# Rice and Rayleigh statistics of alloy-disorder valley splitting

In a Si well between SiGe barriers, each lattice site near the interfaces holds either Si or Ge. This random occupation couples the two conduction valleys that lie on the growth axis. The derivation below turns the composition profile and the dot size into a probability distribution for the valley splitting $E_v$.

## 1. Premises and conventions

The growth axis is $z$, and $\boldsymbol\rho$ is the in-plane position. Angle brackets denote an average over alloy configurations.

1. **Lattice.** The crystal has the diamond structure with one cubic lattice constant $a$ throughout. Atomic layers $l$ lie at $z_l=la/4$. Each layer has $2/a^2$ sites per area, and the volume per site is $\Omega=a^3/8$.
2. **Random occupation.** Site $j$ in layer $l$ has $s_j=1$ (Ge) with probability $x_l$ and $s_j=0$ (Si) otherwise. All sites are independent.
3. **Potential.** Relative to the Si crystal, a Ge atom acts on the envelopes as a point potential of strength $W\Omega$, with the same strength within a valley and between valleys. A mean Ge fraction $x$ then raises the band edge by $Wx$. The Ge atoms are the sole source of valley coupling.
4. **States.** The valleys at $\pm k_0$ share one real, normalized envelope $F(z)\chi(\boldsymbol\rho)$, fixed by the mean composition. The in-plane density is
$$|\chi|^2=\frac{e^{-\rho^2/r^2}}{\pi r^2},\qquad r\gg a .$$
5. **Two-level space.** Mixing with higher envelope states is left out.

## 2. From atoms to a complex coupling

With the states $e^{\pm ik_0z}F\chi$, the matrix element between $+k_0$ and $-k_0$ is

$$\Delta=W\Omega\sum_l e^{-2ik_0z_l}F_l^2\sum_{j\in l}s_j|\chi(\boldsymbol\rho_j)|^2,\qquad F_l=F(z_l).$$

The two diagonal elements are equal, because both valleys have the same density. Call them $E_0$. Then

$$H=\begin{pmatrix}E_0&\Delta\\ \Delta^*&E_0\end{pmatrix}$$

has eigenvalues $E_0\pm|\Delta|$, so

$$E_v=2|\Delta| .$$

## 3. Mean and variance

**Mean.** Since $\langle s_j\rangle=x_l$ and $r\gg a$, the in-plane sum becomes an integral: $\sum_{j\in l}|\chi|^2=(2/a^2)\int|\chi|^2d^2\rho=2/a^2$. With $\Omega\cdot 2/a^2=a/4$,

$$\Delta_0=\langle\Delta\rangle=\frac{Wa}{4}\sum_l x_lF_l^2e^{-2ik_0z_l}.$$

**Variance.** Write $\delta\Delta=\Delta-\Delta_0$. A site has $\langle(s_j-x_l)^2\rangle=x_l(1-x_l)$, and cross terms between different sites average to zero. The phase factors have modulus one, hence

$$\sigma^2\equiv\langle|\delta\Delta|^2\rangle=(W\Omega)^2\sum_lF_l^4x_l(1-x_l)\sum_{j\in l}|\chi|^4 .$$

The last sum is $(2/a^2)\int|\chi|^4d^2\rho=(2/a^2)/A$. Here $A=2\pi r^2$ is the effective dot area, defined by $1/A=\int|\chi|^4d^2\rho$. Therefore

$$\sigma^2=\frac{W^2a^4}{32A}\,S,\qquad S=\sum_lF_l^4x_l(1-x_l),\qquad \sigma=\frac{Wa^2}{8\sqrt\pi\,r}\sqrt S .$$

For a fixed layer profile, $\sigma$ scales as $1/r$.

**Shape of the cloud.** The variance alone does not say whether $\delta\Delta$ spreads equally in all directions of the complex plane. That is decided by the average of the square without the modulus:

$$\langle(\delta\Delta)^2\rangle=\frac{W^2a^4}{32A}\sum_lF_l^4x_l(1-x_l)e^{-4ik_0z_l},\qquad \eta\equiv\frac{|\langle(\delta\Delta)^2\rangle|}{\sigma^2}.$$

If $\eta=0$, the real and imaginary parts are uncorrelated and each has variance $\sigma^2/2$. If $\eta>0$, the cloud is elliptical.

## 4. Why the distribution is Gaussian

The fluctuation $\delta\Delta$ is a sum of independent terms with zero mean. None exceeds $b=W\Omega F_{\max}^2/(\pi r^2)$ in modulus. Since $b\propto1/r^2$ and $\sigma\propto1/r$, the ratio $b/\sigma$ tends to zero as the dot grows. The quantity $\eta$ does not depend on $r$. For $\eta<1$, every projection of $\delta\Delta$ onto a direction in the complex plane has a variance of at least $\sigma^2(1-\eta)/2$. Lindeberg's condition thus holds for each projection, and the central limit theorem makes $\Delta$ a complex Gaussian in the limit $r\gg a$.

## 5. The Rice distribution

Take $\eta=0$. The density in the complex plane is

$$p(\Delta)=\frac{1}{\pi\sigma^2}e^{-|\Delta-\Delta_0|^2/\sigma^2}.$$

Use polar coordinates with $|\Delta|=E_v/2$, and measure the angle $\theta$ from the direction of $\Delta_0$. The area element is $\tfrac14E_v\,dE_v\,d\theta$, and

$$|\Delta-\Delta_0|^2=\tfrac14E_v^2+|\Delta_0|^2-E_v|\Delta_0|\cos\theta .$$

The angular integral is $\int_0^{2\pi}e^{q\cos\theta}d\theta=2\pi I_0(q)$, where $I_0$ is the modified Bessel function. The result is the Rice distribution

$$p(E_v)=\frac{E_v}{2\sigma^2}\exp\!\left(-\frac{E_v^2/4+|\Delta_0|^2}{\sigma^2}\right)I_0\!\left(\frac{E_v|\Delta_0|}{\sigma^2}\right).$$

**Its mean.** Set $t=E_v^2/(4\sigma^2)$ and $\nu=|\Delta_0|^2/\sigma^2$. Then $p\,dE_v=e^{-t-\nu}I_0(2\sqrt{\nu t})\,dt$. Insert the series $I_0(2\sqrt{\nu t})=\sum_n(\nu t)^n/(n!)^2$ and integrate term by term:

$$\langle E_v\rangle=2\sigma e^{-\nu}\sum_{n=0}^\infty\frac{\nu^n\,\Gamma(n+\tfrac32)}{(n!)^2}=\sqrt\pi\,\sigma\;{}_1F_1(-\tfrac12;1;-\nu).$$

The last step uses $\Gamma(\tfrac32)=\sqrt\pi/2$ and Kummer's transformation. For small $\nu$ the hypergeometric factor is $1+\nu/2+O(\nu^2)$.

**Rayleigh limit.** For $|\Delta_0|\ll\sigma$, set $\nu\to0$:

$$p(E_v)=\frac{E_v}{2\sigma^2}e^{-E_v^2/4\sigma^2},\qquad \langle E_v\rangle=\sqrt\pi\,\sigma,\qquad P(E_v<\epsilon)=1-e^{-\epsilon^2/4\sigma^2}.$$

The last expression is the fraction of dots whose splitting falls below a required value $\epsilon$.

As $|\Delta_0|$ grows relative to $\sigma$, the peak of the distribution moves to larger splittings and the weight near $E_v=0$ disappears. The curves show the Rice density for a circular cloud, $\eta=0$, with $|\Delta_0|/\sigma$ fixed at 0, 1, 2 and 3 and the splitting measured in units of $\sigma$; the first is the Rayleigh limit.

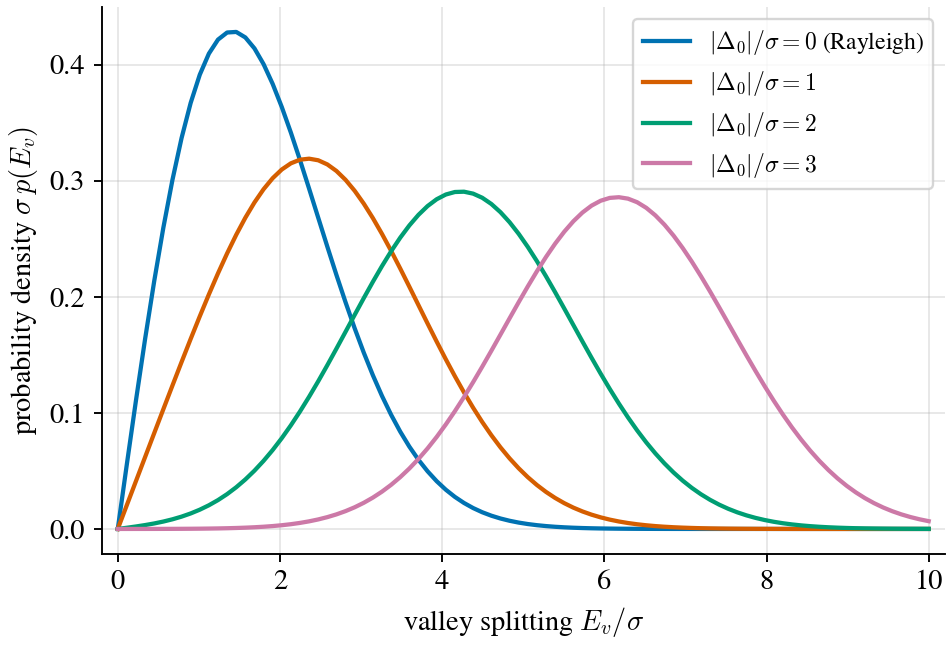

## 6. What an elliptical cloud changes

Let $\Delta_0=0$ and $0\le\eta<1$. A constant phase rotation leaves $E_v$ unchanged and aligns the axes of the ellipse with the real and imaginary directions. The variances along them are $\sigma^2(1\pm\eta)/2$. Write the two components as these standard deviations times $\sqrt{2t}\cos\theta$ and $\sqrt{2t}\sin\theta$. For two independent unit Gaussians, $t$ has density $e^{-t}$, and $\theta$ is uniform and independent of $t$. It follows that

$$E_v^2=4\sigma^2t\,(1+\eta\cos2\theta).$$

Averaging the square root over $t$ and $\theta$ gives

$$\langle E_v\rangle=\sqrt\pi\,\sigma\,M(\eta),\qquad M(\eta)=\frac1{2\pi}\int_0^{2\pi}\sqrt{1+\eta\cos2\theta}\;d\theta,$$

and the fraction of dots below $\epsilon$ becomes

$$P(E_v<\epsilon)=1-\frac1{2\pi}\int_0^{2\pi}\exp\!\left[-\frac{\epsilon^2}{4\sigma^2(1+\eta\cos2\theta)}\right]d\theta .$$

At $\eta=0$ both return the Rayleigh results. These two formulas let us check the circular assumption for a given profile.

## 7. Correlation when the dot moves

Shift the dot sideways by $d$ without changing its shape. Both positions sample the same atoms, so $|\chi|^4$ in the variance is replaced by the product of the two densities:

$$\int|\chi(\boldsymbol\rho)|^2|\chi(\boldsymbol\rho-\mathbf d)|^2d^2\rho=\frac{e^{-d^2/2r^2}}{2\pi r^2}.$$

Hence $\langle\delta\Delta(0)\,\delta\Delta^*(d)\rangle=g\sigma^2$ with $g=e^{-d^2/2r^2}$.

For $\Delta_0=0$ and $\eta=0$, the two couplings are jointly Gaussian, and we can write $\Delta(d)=g\Delta(0)+\sqrt{1-g^2}\,\Delta'$. Here $\Delta'$ is independent of $\Delta(0)$ and has the same distribution. Since $\langle|\Delta|^4\rangle=\sigma^4\int_0^\infty t^2e^{-t}dt=2\sigma^4$,

$$\langle|\Delta(0)|^2|\Delta(d)|^2\rangle=\sigma^4\left[2g^2+(1-g^2)\right]=\sigma^4(1+g^2).$$

The covariance is $g^2\sigma^4$ and the variance of $|\Delta|^2$ is $\sigma^4$. The correlation coefficient of $E_v^2$ is therefore $g^2=e^{-d^2/r^2}$: the splitting loses its memory over a distance set by the dot radius.

## 8. Illustration: a narrow Si well

Consider a model Si well of width $L$ = 3 nm with graded interfaces. Its assumed Ge profile is

$$x(z)=x_b\tanh^2(z/w),\qquad L=2w\,\operatorname{artanh}(1/\sqrt2),$$

so $L$ is the distance between the points where $x=x_b/2$. The other assumed parameters are:

| Parameter | Assumed value |
|---|---|
| Barrier Ge fraction $x_b$ | 0.3 |
| Band-edge shift $W$ per unit Ge fraction | 0.6 eV |
| Lattice constant $a$ | 0.54 nm |
| Valley position $k_0$, in units of $2\pi/a$ | 0.85 |
| Mass $m$ along $z$, in free-electron masses | 0.9 |
| Dot radius $r$ | 15 nm |

**Envelope.** The equation $-(\hbar^2/2m)F''+Wx(z)F=EF$ has the nodeless, hence lowest, solution

$$F^2(z)=\frac{\operatorname{sech}^{2\lambda}(z/w)}{w\,B(\tfrac12,\lambda)},\qquad \lambda(\lambda+1)=\frac{2mWx_bw^2}{\hbar^2},$$

where $B$ is the beta function. To verify it, use $(\operatorname{sech}^\lambda u)''=\lambda^2\operatorname{sech}^\lambda u-\lambda(\lambda+1)\operatorname{sech}^{\lambda+2}u$. This gives $E=\lambda\hbar^2/(2mw^2)$. Here $w$ = 1.70 nm and $\lambda$ = 3.04.

**Layer sums.** With $x_l=x(z_l)$ and a layer at the well centre, the sums give:

- $S$ = 0.0610 nm⁻² and $\sigma$ = 0.203 meV.
- $|\Delta_0|$ is less than a millionth of $\sigma$, so the Rayleigh limit applies.
- $\eta$ = 0.053, so the cloud is nearly circular. The ellipse lowers the mean splitting by a fraction $1-M$ = 1.7 × 10⁻⁴.
- $b/\sigma$ = 0.046, so no single atom contributes more than a tenth of $\sigma$.

**Splitting.** The mean valley splitting of the model is

$$\langle E_v\rangle=\sqrt\pi\,\sigma ,$$

which equals 0.360 meV. For a required splitting of 0.1 meV, the Rayleigh formula puts 5.87 % of dots below the limit, and the elliptical formula gives 5.88 %. Moving a dot by 20 nm leaves a correlation coefficient of 0.17 in $E_v^2$, from the circular formula. At a fixed layer profile, halving the dot radius would double the mean splitting to 0.720 meV.